# Which terms set the stiffness of a two-site electron pair?

Two electrons share two equal sites, with hopping $t$ and on-site repulsion $U$. A small potential difference $\Delta$ between the sites moves a charge $x\Delta$ to the lower one, so $1/x$ measures stiffness against charge transfer. The model is solved exactly, and $1/x$ is the Kohn–Sham term plus Hartree, minus exchange, plus correlation.

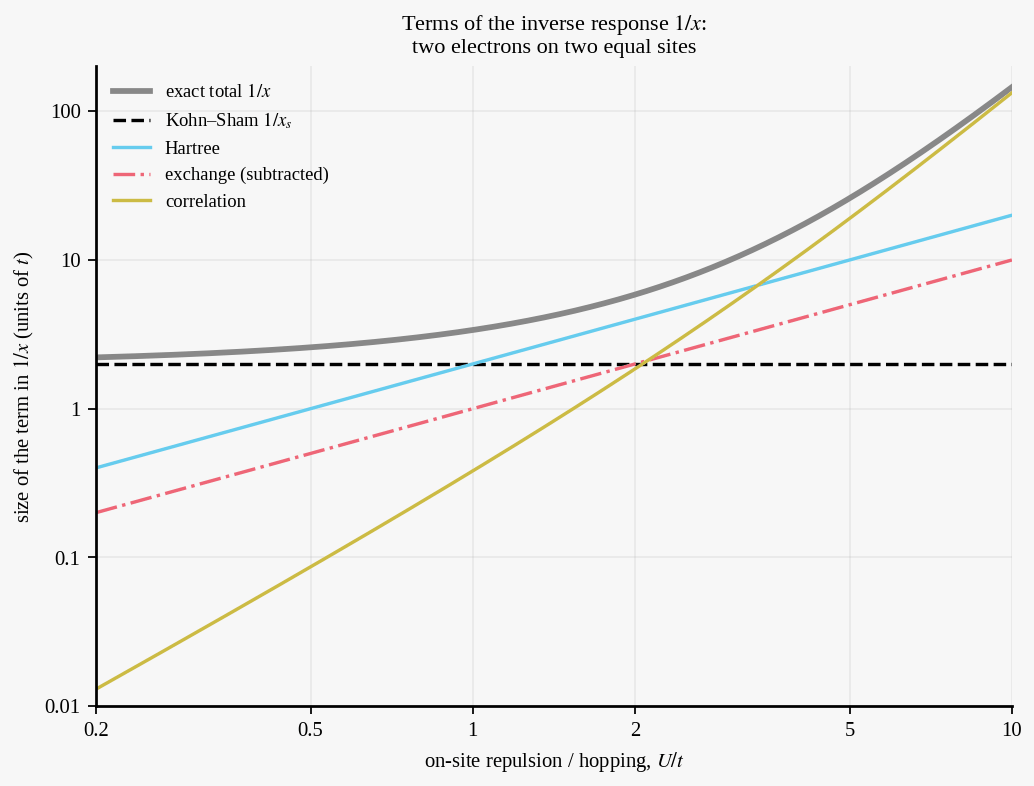

**1. Up to what repulsion does correlation supply less than a tenth of the stiffness?**

On a logarithmic axis, a tenth is a fixed vertical distance: one decade. Follow the yellow line until it lies one decade below the grey curve. This happens slightly to the left of $U/t=1$. Hartree and exchange can't be dropped there: together they add nearly $1t$ to the Kohn–Sham $2t$.

**2. What would be left of the stiffness at the right edge without correlation?**

The other terms give $2+20-10=12$, in units of $t$, against a total of about 145. Correlation thus carries some 92% of the stiffness, and leaving it out would make the response about 12 times too large. The Kohn–Sham term doesn't help: by symmetry the density stays at one electron per site for every $U$, so the Kohn–Sham system, with its gap of $2t$, never changes.

**3. Can a calculation with the Hartree term alone, and neither exchange nor correlation, give the exact response?**

Yes, at one repulsion: where the salmon and yellow lines cross. Exchange is subtracted and correlation added, so equal sizes cancel, and the grey curve equals Kohn–Sham plus Hartree. To the left of the crossing exchange is the larger, and the Hartree-only response is too weak. To the right it is too strong, by a factor of $145/22\approx6.6$ at the edge. Agreement near the crossing therefore says nothing about whether the two omitted terms are small: each is about as large as the Kohn–Sham term.

**4. Which power of $U$ does correlation follow, and why does it change?**

Between $U/t=0.2$ and $0.5$ the yellow line climbs from 0.013 to nearly 0.09, which gives an exponent of about 2. This is the lowest order left to correlation, since Hartree and exchange hold everything linear in $U$. Between 5 and 10 it rises from about 19 to 133, a factor of 7, so the exponent is $\log_2 7\approx2.8$ and still growing.

The limit is 3. At strong repulsion each site holds one electron, and the potential difference acts only through the small admixture of doubly occupied sites. Its amplitude is of order $t/U$ and enters the response squared; the excitation energy, about $U$, divides once more. Hence $x\propto t^2/U^3$ and $1/x\propto U^3/t^2$. No other term grows faster than linearly, so correlation must supply the cubic growth.